\section*{Acoustic radiation damping of an isolated adsorbate mode}

\subsection*{Statement}

One molecule of mass $m$ vibrates at angular frequency $\omega_0$ along a unit vector that makes the angle $\theta$ with the normal of an elastic half-space. Its energy decays as $e^{-gt}$ with
\begin{equation}
g=\frac{C\,m\,\omega_0^4}{\rho c_T^3},\qquad
C=C_\parallel\sin^2\theta+C_\perp\cos^2\theta .
\label{main}
\end{equation}
Here $\rho$ is the density of the solid, $c_T$ and $c_L$ are its transverse and longitudinal sound speeds, and $\gamma=c_T^2/c_L^2$. The coefficients depend on $\gamma$ alone:
\begin{equation}
C_\parallel=\frac{1}{4\pi}\left[1+\int_0^\infty\!\left(\frac{1}{2(1-\gamma)}-\frac{\kappa P_T}{D}\right)d\kappa\right],
\label{cpar}
\end{equation}
\begin{equation}
C_\perp=\frac{1}{2\pi}\int_0^\infty\!\left(\frac{1}{2(1-\gamma)}-\frac{\kappa P_L}{D}\right)d\kappa,
\label{cperp}
\end{equation}
\begin{equation}
P_T=\sqrt{\kappa^2+1},\quad P_L=\sqrt{\kappa^2+\gamma},\quad D=(2\kappa^2+1)^2-4\kappa^2P_LP_T .
\label{defs}
\end{equation}

\textbf{Premises.} The solid is linear, isotropic and lossless, with positive bulk and shear moduli, so that $0<\gamma<3/4$. The frequency $\omega_0$ lies far below the Debye frequency, so that continuum elasticity describes the emitted waves. The molecule acts on a rotationally symmetric surface patch whose radius is small against $c_T/\omega_0$; the leading order in this ratio is kept. The damping is weak, $g\ll\omega_0$.

\textbf{Conventions.} Fields vary as $e^{-i\omega t}$. The solid fills $z>0$, and tractions are those applied to it from outside. The shear modulus is $\mu=\rho c_T^2$. The amplitude decays at the rate $g/2$.

\textbf{Application.} For CO on Cu(100), modelled as a rigid molecule moving parallel to the surface with an assumed quantum $\hbar\omega_0$ of 4 meV, the energy lifetime $1/g$ is 14.8 ps. The problems below prove (\ref{main}) and this value.

\subsection*{Problem 1. From surface compliance to decay rate}

A spring $K$ joins the molecule to the patch. A force $F$ on the patch along the mode direction displaces it along that direction by $GF$, where
\begin{equation}
G(\omega)=G_0+\frac{iC\omega}{\rho c_T^3}
\label{gform}
\end{equation}
and $G_0$ is the static compliance. Find the decay rate.

\textbf{Solution.} The rate is (\ref{main}), where $\omega_0$ includes the static yielding of the surface:
\begin{equation}
m\omega_0^2=\frac{K}{1+KG_0}.
\label{w0}
\end{equation}

\emph{Proof.} Let $X$ be the displacement of the molecule. The spring force on the patch is $F=K(X-GF)$, hence $F=KX/(1+KG)$. The molecule feels $-F$, so $m\omega^2X=F$ and
\begin{equation}
m\omega^2=\frac{K}{1+KG(\omega)} .
\end{equation}
Insert (\ref{gform}) and (\ref{w0}), and set $w=\omega/\omega_0$:
\begin{equation}
w^2(1+i\varepsilon w)=1,\qquad \varepsilon=\frac{C\,m\,\omega_0^3}{\rho c_T^3}.
\label{cubic}
\end{equation}
The vibration is the root that tends to $1$ as $\varepsilon\to0$. With $w=1+w_1\varepsilon$ the first order reads $2w_1+i=0$, so $\omega=\omega_0(1-i\varepsilon/2)$. The squared amplitude decays as $e^{-\varepsilon\omega_0t}$, and $g=\varepsilon\omega_0$ is (\ref{main}). It remains to prove (\ref{gform}) and to find $C$.

\subsection*{Problem 2. Compliance for one surface wavevector}

Set $\omega=i\Omega$ with $\Omega>0$, so that all fields grow as $e^{\Omega t}$. A traction with in-plane wavevector $k$ acts on the surface. Find the displacement per traction for the three directions: along $k$ ($l$), in the plane across $k$ ($t$), and along the normal ($z$).

\textbf{Solution.} With $q=\Omega/c_T$, $p_T=\sqrt{k^2+q^2}$ and $p_L=\sqrt{k^2+\gamma q^2}$,
\begin{equation}
G_l=\frac{q^2p_T}{\mu\Delta},\qquad G_z=\frac{q^2p_L}{\mu\Delta},\qquad G_t=\frac{1}{\mu p_T},
\label{gk}
\end{equation}
\begin{equation}
\Delta=s^2-4k^2p_Lp_T,\qquad s=2k^2+q^2 .
\end{equation}

\emph{Proof.} Let $x$ point along $k$. The decaying solutions of the elastic wave equation in the $xz$ plane are a longitudinal part of amplitude $a$ and a transverse part of amplitude $b$:
\begin{equation}
\begin{aligned}
u_x&=\left(ika\,e^{-p_Lz}+p_Tb\,e^{-p_Tz}\right)e^{ikx},\\
u_z&=\left(-p_La\,e^{-p_Lz}+ikb\,e^{-p_Tz}\right)e^{ikx}.
\end{aligned}
\end{equation}
The outward normal is $-z$, so the applied tractions are $t_x=-\sigma_{xz}$ and $t_z=-\sigma_{zz}$. Hooke's law with $\lambda=\rho(c_L^2-2c_T^2)$ gives at $x=z=0$
\begin{equation}
\frac{t_x}{\mu}=2ikp_La+sb,\qquad \frac{t_z}{\mu}=-sa+2ikp_Tb .
\end{equation}

For a tangential traction $t_z=0$, hence $a=2ikp_Tb/s$. Then $t_x=\mu b\Delta/s$ and $u_x=p_Tb(1-2k^2/s)=q^2p_Tb/s$. Their quotient is $G_l$.

For a normal traction $t_x=0$, hence $b=-2ikp_La/s$. Then $t_z=-\mu a\Delta/s$ and $u_z=-q^2p_La/s$. Their quotient is $G_z$.

The displacement across $k$ is $u_y\propto e^{-p_Tz}$ with $t_y=\mu p_Tu_y$, which gives $G_t$.

\subsection*{Problem 3. Local compliance and the coefficient $C$}

Sum (\ref{gk}) over all wavevectors, and continue the sum to real frequency.

\textbf{Solution.} The local compliance has the form (\ref{gform}), with the coefficients (\ref{cpar}) and (\ref{cperp}).

\emph{Proof.} As $q\to0$, $\Delta\to2(1-\gamma)k^2q^2$. The static compliances are therefore
\begin{equation}
G_l=G_z=\frac{1}{2(1-\gamma)\mu k},\qquad G_t=\frac{1}{\mu k}.
\end{equation}
The finite patch makes their sum $G_0$ finite. The difference between the compliance at $i\Omega$ and the static one falls as $k^{-3}$, so its integral over $d^2k$ converges without the patch, and the patch may be shrunk there.

A tangential force at the angle $\varphi$ to $k$ gives the response $G_l\cos^2\varphi+G_t\sin^2\varphi$ along itself. The average over $\varphi$ is $(G_l+G_t)/2$. With $k=q\kappa$ one has $\Delta=q^4D$, and
\begin{equation}
\delta G_\parallel(i\Omega)=\frac{q}{4\pi\mu}\int_0^\infty\!\left[\frac{\kappa P_T}{D}-\frac{1}{2(1-\gamma)}+\frac{\kappa}{P_T}-1\right]d\kappa .
\end{equation}
The last two terms integrate to $-1$, because $\sqrt{\kappa^2+1}-\kappa$ falls from $1$ to $0$. Since $q/\mu=\Omega/(\rho c_T^3)$,
\begin{equation}
\delta G_\parallel(i\Omega)=-\frac{C_\parallel\Omega}{\rho c_T^3}.
\label{imag}
\end{equation}
The normal force has no factor $1/2$ and no $t$ part, which gives the same relation with $C_\perp$. The integrands are finite: $P_L<P_T$ implies $D\geq(2\kappa^2+1)^2-4\kappa^2(\kappa^2+1)=1$.

For real $k$ the compliances are analytic in the half-plane $\mathrm{Im}\,\omega>0$. A pole there would be a growing wave on a traction-free surface, which contradicts the conservation of a positive energy. Two functions analytic in this half-plane that agree on its imaginary axis agree throughout it. Relation (\ref{imag}) therefore continues to
\begin{equation}
\delta G(\omega)=\frac{iC\omega}{\rho c_T^3},
\end{equation}
and the limit of real $\omega$ is (\ref{gform}).

For a tilted mode the response to the force $F$ along its own direction is the sum of the tangential part, weighted by $\sin^2\theta$, and the normal part, weighted by $\cos^2\theta$. The cross terms between tangential and normal directions are odd in the direction of $k$ and cancel. This is the second relation in (\ref{main}).

The figure compares $C_\parallel$ with $C_\perp$ as functions of $\gamma$, their only parameter. The two nearly coincide at small $\gamma$; both grow with $\gamma$, and $C_\perp$ becomes clearly the larger. The vertical line marks $\gamma=$ 0.261, the value for the copper reference solid of Problem 6.

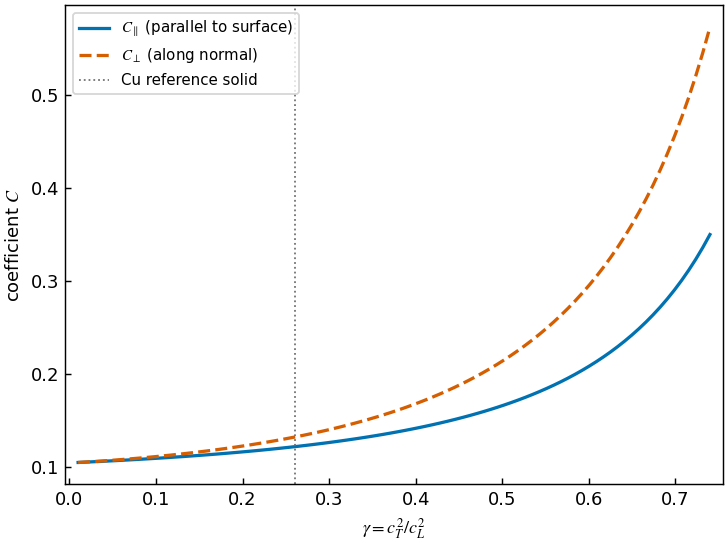

\subsection*{Problem 4. The waves that carry the energy}

Split $C_\parallel$ into the waves emitted at real frequency.

\textbf{Solution.} With $\zeta=kc_T/\omega$,
\begin{equation}
C_\parallel=\frac{1}{4\pi}\left(1+B+S\right).
\label{split}
\end{equation}
The term $1$ belongs to bulk waves polarised parallel to the surface and across $k$, $B$ to the other bulk waves, and $S$ to the Rayleigh wave:
\begin{equation}
B=\int_0^{\sqrt\gamma}\!\frac{\zeta\beta\,d\zeta}{A+4\zeta^2\alpha\beta}
+\int_{\sqrt\gamma}^1\!\frac{\zeta\beta A\,d\zeta}{A^2+16\zeta^4\alpha^2\beta^2},
\qquad
S=\frac{\pi\zeta_R\sqrt{\zeta_R^2-1}}{|R'(\zeta_R)|},
\end{equation}
where $A=(1-2\zeta^2)^2$, $\alpha=\sqrt{|\gamma-\zeta^2|}$, $\beta=\sqrt{1-\zeta^2}$, and $\zeta_R>1$ is the zero of
\begin{equation}
R(\zeta)=(2\zeta^2-1)^2-4\zeta^2\sqrt{\zeta^2-\gamma}\sqrt{\zeta^2-1}.
\end{equation}

\emph{Proof.} Put $q^2=-k_T^2$ with $k_T=\omega/c_T$ in (\ref{gk}). The limit from $\mathrm{Im}\,\omega>0$ selects $p_T=-ik_T\beta$ for $\zeta<1$, and $p_L=-ik_T\alpha$ for $\zeta<\sqrt\gamma$. These are outgoing waves.

The $t$ part contributes $\int_0^1\zeta\,d\zeta/\beta=1$. In the $l$ part, $\mu k_TG_l$ equals $i\beta/(A+4\zeta^2\alpha\beta)$ for $\zeta<\sqrt\gamma$ and $i\beta/(A+4i\zeta^2\alpha\beta)$ for $\sqrt\gamma<\zeta<1$. The imaginary parts, multiplied by $\zeta$, are the integrands of $B$.

For $\zeta>1$ one has $\mu k_TG_l=-\sqrt{\zeta^2-1}/R$, which is real except at the zero of $R$. Rayleigh's theorem states that this zero is single and simple. Since $R(1)=1$ and $R\to-2(1-\gamma)\zeta^2$ at large $\zeta$, $R'(\zeta_R)<0$. The limit replaces $\zeta$ by $\zeta-i0$, and $\mathrm{Im}\,(\zeta-\zeta_R-i0)^{-1}=\pi\delta(\zeta-\zeta_R)$. Integration with the weight $\zeta$ gives $S$.

\subsection*{Problem 5. The rate in terms of the Debye frequency}

The solid has one atom of mass $M$ per primitive cell, and its Debye frequency $\omega_D$ is defined by counting the sound waves of speeds $c_T$ and $c_L$. Eliminate $\rho c_T^3$.

\textbf{Solution.}
\begin{equation}
g=\frac{18\pi^2C}{2+\gamma^{3/2}}\;\frac{m}{M}\left(\frac{\omega_0}{\omega_D}\right)^3\omega_0 .
\label{debye}
\end{equation}

\emph{Proof.} A volume with $n=\rho/M$ atoms per unit volume has $3n$ modes per unit volume. Two transverse branches and one longitudinal branch give
\begin{equation}
3n=\int_0^{\omega_D}\!\frac{\omega^2}{2\pi^2}\left(\frac{2}{c_T^3}+\frac{1}{c_L^3}\right)d\omega
=\frac{\omega_D^3\,(2+\gamma^{3/2})}{6\pi^2c_T^3}.
\end{equation}
Multiplication by $Mc_T^3/3$ yields
\begin{equation}
\rho c_T^3=\frac{M\omega_D^3\,(2+\gamma^{3/2})}{18\pi^2},
\end{equation}
and insertion in (\ref{main}) gives (\ref{debye}).

\subsection*{Problem 6. Frustrated translation of CO on Cu(100)}

Evaluate the rate for one CO molecule. The model takes the whole molecular mass as the moving mass, the direction $\theta=\pi/2$, and the assumed quantum of 4 meV. An isotropic reference solid replaces the cubic crystal. The elastic constants fix its ratio $\gamma$, and the Debye temperature fixes $\rho c_T^3$.

Compiled room-temperature values for copper (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The compiled Debye temperature (Wikipedia, temperature not stated) is 343 K. The atomic masses are 63.546 amu for Cu, 12.011 amu for C and 15.999 amu for O.

\textbf{Solution.} The energy decay rate of the model is $g=$ 67.5 ns$^{-1}$, and the lifetime is $1/g=$ 14.8 ps.

\emph{Proof.} The Voigt average takes the mean of the stiffness tensor over all orientations. It preserves the two traces $c_{iijj}$ and $c_{ijij}$, so the constants $\lambda$ and $\mu$ of the reference solid obey
\begin{equation}
9\lambda+6\mu=3C_{11}+6C_{12},\qquad 3\lambda+12\mu=3C_{11}+6C_{44}.
\end{equation}
The solution gives
\begin{equation}
\gamma=\frac{\mu}{\lambda+2\mu}=\frac{C_{11}-C_{12}+3C_{44}}{3C_{11}+2C_{12}+4C_{44}},
\end{equation}
which is 0.261. The integrals (\ref{cpar}) and (\ref{cperp}) then have the values

\begin{center}
\begin{tabular}{ll}
$C_\parallel$ & 0.122\\
$C_\perp$ & 0.132
\end{tabular}
\end{center}

The split (\ref{split}) gives the same $C_\parallel$. Its shares are

\begin{center}
\begin{tabular}{ll}
Emitted wave & Share of $C_\parallel$ (per cent)\\
\hline
Bulk, polarised parallel to the surface, across $k$ & 65.2\\
Other bulk waves & 20.3\\
Rayleigh wave & 14.5
\end{tabular}
\end{center}

The first channel carries more than half of the radiated energy.

The Debye quantum $\hbar\omega_D=k_B\Theta_D$, with $\Theta_D$ the Debye temperature, is 29.6 meV. The frequency ratio $\omega_0/\omega_D$ is 0.135, below one sixth. The moving mass is 28.010 amu, and the mass ratio $m/M$ is 0.441. Formula (\ref{debye}) with $C=C_\parallel$ gives the stated rate.

The damping parameter $\varepsilon=g/\omega_0$ is 0.0111, and one energy lifetime contains 14.3 vibration periods. The complete equation (\ref{cubic}), solved at this $\varepsilon$, gives an energy decay rate that agrees with $\varepsilon\omega_0$ to one part in a thousand. The expansion in Problem 1 therefore holds to this accuracy within the model.

At fixed $m$, direction and solid, a mode of twice the frequency decays 16 times as fast by (\ref{main}). The lifetime found here belongs to the assumed quantum and scales as its inverse fourth power.